# Luttinger parameter and low-temperature free energy from the equation of state

The ground-state energy of a one-dimensional Bose gas, known as a function of density, fixes three further quantities: the sound velocity $v$, the exponent with which phase coherence decays, and the leading thermal term of the free energy. The derivation below first treats a general interaction. It then evaluates the result for contact repulsion and for a repulsive dipolar tail, which brings the Luttinger parameter $K$ below 1.

## 1. Premises and conventions

Consider $N$ bosons of mass $m$ on a ring of length $L$, with density $n=N/L$ and Hamiltonian

$$H=\sum_j\frac{p_j^2}{2m}+\sum_{i<j}U(x_i-x_j).$$

The premises are:

1. $U$ is even and depends on coordinate differences alone. This gives Galilean invariance.
2. In the limit $L\to\infty$ at fixed $n$, the ground-state energy density $e(n)=E_0/L$ exists, and $e''(n)>0$. The chemical potential is $\mu=e'(n)$, so $e''=d\mu/dn$.
3. The ground state has zero total momentum.
4. The low-energy excitations are long-wavelength waves of density and phase. Their energy is taken to second order in the amplitudes and to lowest order in gradients.

The density is written as $n+\rho(x)$, and the leading long-distance part of the boson field as $\psi(x)\propto\sqrt n\,e^{i\theta(x)}$. Since $\psi$ removes one particle, the fields obey

$$[\rho(x),\theta(x')]=i\,\delta(x-x').$$

The Luttinger parameter is defined by the form

$$H=E_0+\frac{\hbar v}{2\pi}\int dx\left[K(\partial_x\theta)^2+\frac{\pi^2}{K}\rho^2\right],\tag{1}$$

where the zero-point energy of the waves is counted in $E_0$. The free energy $F$ is taken at fixed $N$.

## 2. The two coefficients

**Phase gradient.** Multiply the ground state by $\exp(imu\sum_jx_j/\hbar)$, where $muL/\hbar$ is a multiple of $2\pi$. Every momentum shifts by $mu$, and $U$ is unchanged. With total momentum operator $P$, the transformed Hamiltonian is

$$H+uP+\tfrac12Nmu^2.$$

The ground state has $P=0$, so its energy rises by $Nmu^2/2$. The phase gradient is $\partial_x\theta=mu/\hbar$. The energy density of a phase gradient is therefore

$$\tfrac12nmu^2=\frac{\hbar^2n}{2m}(\partial_x\theta)^2 .$$

**Density change.** Expand $e(n+\rho)$ to second order. The linear term $\mu\rho$ integrates to zero at fixed $N$, which leaves $e''(n)\rho^2/2$. A mixed term $\rho\,\partial_x\theta$ is excluded because it changes sign under reflection of $x$, while $H$ does not.

Together,

$$H=E_0+\int dx\left[\frac{\hbar^2n}{2m}(\partial_x\theta)^2+\frac{e''(n)}2\rho^2\right].\tag{2}$$

Comparison of (1) and (2) gives

$$vK=\frac{\pi\hbar n}{m},\qquad \frac vK=\frac{e''(n)}{\pi\hbar}.\tag{3}$$

The product and the quotient of these two relations are

$$\boxed{mv^2=n\frac{d\mu}{dn},\qquad K=\pi\hbar\sqrt{\frac{n}{m\,d\mu/dn}}}\tag{4}$$

A stiffer gas, with larger $d\mu/dn$ at the same density, thus has a larger $v$ and a smaller $K$.

## 3. Normal modes and phase coherence

Expand the phase in real waves with $q=2\pi l/L$, $l=1,2,\dots$:

$$\theta(x)=\sqrt{\frac2L}\sum_{q>0}\left(\theta_{q1}\cos qx+\theta_{q2}\sin qx\right),$$

and expand $\rho$ in the same way. The uniform part of $\theta$ cancels in phase differences. The basis functions are normalised, so each pair obeys $[\rho_{q\sigma},\theta_{q\sigma}]=i$. Equation (2) becomes a sum of independent oscillators

$$A_q\theta_{q\sigma}^2+B\rho_{q\sigma}^2,\qquad A_q=\frac{\hbar^2nq^2}{2m},\qquad B=\frac{e''}2 .$$

With $\rho_{q\sigma}=i\,\partial/\partial\theta_{q\sigma}$, the ground state is the Gaussian $\exp(-\sqrt{A_q/B}\,\theta_{q\sigma}^2/2)$. Its energy is $\sqrt{A_qB}=\hbar vq/2$, so the mode frequency is $\omega_q=vq$. Its width gives

$$\langle\theta_{q\sigma}^2\rangle=\frac12\sqrt{\frac B{A_q}}=\frac{mv}{2\hbar nq}=\frac{\pi}{2Kq},\tag{5}$$

where the last step uses (3).

For the phase difference between two points, $(\cos qx-1)^2+\sin^2qx=2(1-\cos qx)$. The sum over $q$ has spacing $2\pi/L$, so for $L\to\infty$

$$\langle[\theta(x)-\theta(0)]^2\rangle=\frac1K\int_0^\infty dq\,\frac{1-\cos qx}{q}\,e^{-aq}=\frac1K\ln\sqrt{1+\frac{x^2}{a^2}}.$$

The factor $e^{-aq}$ removes short waves, to which the long-wavelength description does not apply. The integral follows by differentiating with respect to $x$: the derivative is $\int_0^\infty\sin(qx)\,e^{-aq}dq=x/(x^2+a^2)$, and the integral vanishes at $x=0$.

For a Gaussian variable, $\langle e^{-i\Delta}\rangle=e^{-\langle\Delta^2\rangle/2}$. The one-body correlation function $g_1(x)=\langle\psi^\dagger(x)\psi(0)\rangle/n$ at zero temperature is then

$$g_1(x)\propto\left(1+\frac{x^2}{a^2}\right)^{-K^{-1}/4}\longrightarrow\ \text{constant}\times x^{-K^{-1}/2}\qquad(x\gg a).\tag{6}$$

The short length $a$ and the prefactor are not determined by $e(n)$, but the exponent is.

## 4. Free energy

Each $q>0$ carries two modes of energy quantum $\hbar vq$. Their zero-point energies are already in $E_0$. The boson partition function gives

$$F=E_0+2k_BT\sum_{q>0}\ln\left(1-e^{-\hbar vq/k_BT}\right).$$

Uniform currents add a further factor to the partition function. By section 2 their energies are $2\pi^2\hbar^2nl^2/(mL)$ with integer $l$. Their sum grows as $\sqrt L$, so its logarithm divided by $L$ vanishes in the thermodynamic limit.

Replace the mode sum by an integral and set $s=\hbar vq/k_BT$:

$$\frac{F-E_0}{L}=\frac{(k_BT)^2}{\pi\hbar v}\int_0^\infty ds\,\ln(1-e^{-s}).$$

Expanding the logarithm gives $-\sum_{r\ge1}r^{-1}\int_0^\infty e^{-rs}ds=-\sum_{r\ge1}r^{-2}=-\pi^2/6$. Hence

$$\boxed{\frac FL=e(n)-\frac{\pi(k_BT)^2}{6\hbar v}=e(n)-\frac{mK(k_BT)^2}{6\hbar^2n}}\tag{7}$$

The second form uses $v=\pi\hbar n/(mK)$. At given $m$, $n$ and $T$, a smaller $K$ makes the thermal lowering of $F$ smaller. Differentiating twice gives the heat capacity per particle at fixed length,

$$\frac{C}{Nk_B}=\frac{\pi k_BT}{3\hbar vn}.\tag{8}$$

## 5. Contact repulsion

Let $U(x)=g\,\delta(x)$ with $g>0$, and define $c=mg/\hbar^2$ and the dimensionless coupling $\gamma=c/n$.

### Strong coupling

The Bethe equations of the Lieb–Liniger gas are

$$k_jL=2\pi I_j-2\sum_l\arctan\frac{k_j-k_l}{c},\qquad E=\frac{\hbar^2}{2m}\sum_jk_j^2 .$$

In the ground state the numbers $I_j$ run from $-(N-1)/2$ to $(N-1)/2$ in unit steps. For the largest $k_j$ every arctangent is non-negative, so $k_j\le\pi n$. By symmetry all $|k_j|\le\pi n$. The arguments are thus at most $2\pi/\gamma$ in size, and for $\gamma\gg1$ the arctangent may be replaced by its argument. Since $\sum_lk_l=0$,

$$k_j=\frac{2\pi I_j}{L(1+2n/c)} .$$

With $\sum_jI_j^2=N(N^2-1)/12$, the energy density for large $N$ is

$$e(n)=\frac{\pi^2\hbar^2}{6m}\,\frac{n^3}{(1+2n/c)^2},\qquad e''(n)=\frac{\pi^2\hbar^2n}{m(1+2n/c)^4}.$$

Equation (4) then yields

$$K=\left(1+\frac2\gamma\right)^2=1+\frac4\gamma+O(\gamma^{-2}).\tag{9}$$

### Weak coupling

For $\gamma\to0$, take the leading Bogoliubov equation of state $e=gn^2/2$. Then $d\mu/dn=g$, and

$$K=\pi\hbar\sqrt{\frac n{mg}}=\frac\pi{\sqrt\gamma}.\tag{10}$$

Both limits lie above 1, and $K\to1$ as $\gamma\to\infty$. To go below 1, the next section adds a repulsive tail to impenetrable bosons.

## 6. A dipolar tail brings K below 1

Take infinite contact repulsion plus a potential $V(x)$, and keep the ground-state energy to first order in $V$. This truncated energy is the equation of state of the model.

By Girardeau's mapping, impenetrable bosons and free spinless fermions have the same energy and the same density correlations. The fermion one-body density matrix is

$$\int_{-\pi n}^{\pi n}\frac{dk}{2\pi}e^{ikx}=\frac{\sin\pi nx}{\pi x}.$$

Wick's theorem gives the pair density $n^2-\sin^2(\pi nx)/(\pi x)^2$. Therefore

$$e(n)=\frac{\pi^2\hbar^2n^3}{6m}+\frac12\int_{-\infty}^{\infty}dx\,V(x)\left[n^2-\frac{\sin^2\pi nx}{\pi^2x^2}\right].\tag{11}$$

The second derivative of $\sin^2(\pi nx)$ with respect to $n$ is $2\pi^2x^2\cos(2\pi nx)$. The factor $x^2$ cancels, and

$$\frac{d\mu}{dn}=\frac{\pi^2\hbar^2n}{m}+\int_{-\infty}^{\infty}dx\,V(x)\left[1-\cos(2\pi nx)\right].\tag{12}$$

If $V(x)>0$ everywhere, the integral is positive. Equation (4) then gives $K<1$.

For magnetic dipoles $\mu_d$ held perpendicular to the tube, the repulsion at separation $r$ along the tube is $C/r^3$ with $C=\mu_0\mu_d^2/(4\pi)$. The model represents the transverse width by a softening length $w$:

$$V(x)=\frac{C}{(x^2+w^2)^{3/2}} .$$

Its cosine transform is

$$\int_{-\infty}^{\infty}V(x)\cos(qx)\,dx=\frac{2C}{w^2}\,qw\,\mathcal K_1(qw),$$

where $\mathcal K_1$ is the modified Bessel function of the second kind of order one. At $q\to0$ the transform equals $2C/w^2$. Define $r_d=mC/\hbar^2$ and $z=2\pi nw$. Equations (4) and (12) give

$$K=\frac1{\sqrt{1+\delta}},\qquad \delta=\frac{2r_d}{\pi^2nw^2}\left[1-z\,\mathcal K_1(z)\right].\tag{13}$$

## 7. Numerical illustration: a tube of dipolar ¹⁶⁴Dy

Take a mass of 164 amu, a density $n=$ 4 × 10⁶ m⁻¹ and a temperature $T=$ 10⁻⁸ K. The model uses an assumed moment of 10 Bohr magnetons, an assumed softening length $w=$ 50 nm and the assumed infinite contact repulsion of section 6. The results belong to this model.

The plot below shows $K$ from (13) against density for this mass and moment, at the softening length of 50 nm and at half and twice that value. Each curve lies below 1 and has a minimum at an intermediate density, which is deeper and lies at higher density for smaller $w$. The density of the example is close to the minimum for $w=$ 50 nm.

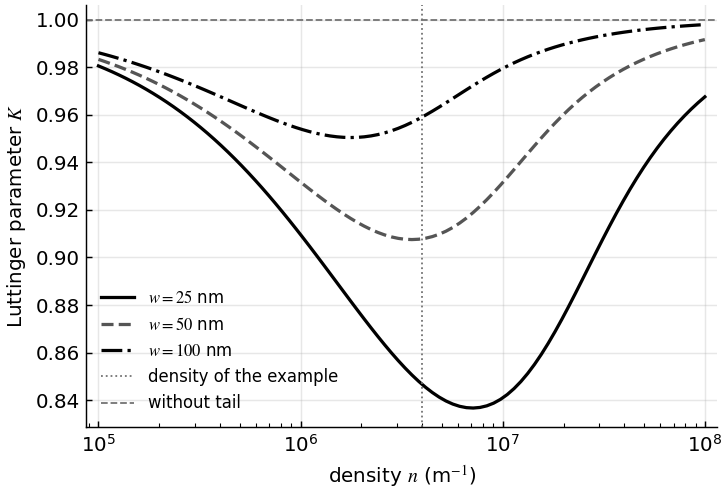

**Luttinger parameter.** The dipolar length is $r_d=$ 21.1 nm, and $z=$ 1.26. Equation (13) gives $\delta=$ 0.213 and

$$K=0.908.$$

**Sound velocity.** From $v=\pi\hbar n/(mK)$,

$$v=0.00536\ \text{m/s}.$$

**Coherence.** The decay exponent in (6) is $K^{-1}/2=$ 0.551. It exceeds the value $1/2$ of impenetrable bosons without the tail. In the power-law range at zero temperature, each doubling of the distance multiplies $g_1$ by 0.683.

**Free energy.** The ratio $k_BT/(\hbar vn)=$ 0.0611 is below one tenth, so the typical thermal wave number $k_BT/(\hbar v)$ is small compared with $n$. Equations (11) and (7) give:

| Quantity | Value in J/m |
|---|---|
| Ground-state part $E_0/L$ | 5.0922 × 10⁻²⁴ |
| Thermal part $-\pi(k_BT)^2/(6\hbar v)$ | −1.77 × 10⁻²⁶ |
| Total $F/L$ | 5.0746 × 10⁻²⁴ |

The heat capacity per atom from (8) is 0.0639 $k_B$. The same equation of state has thus supplied the ground-state energy, the sound velocity, the coherence exponent and the thermal part of the free energy.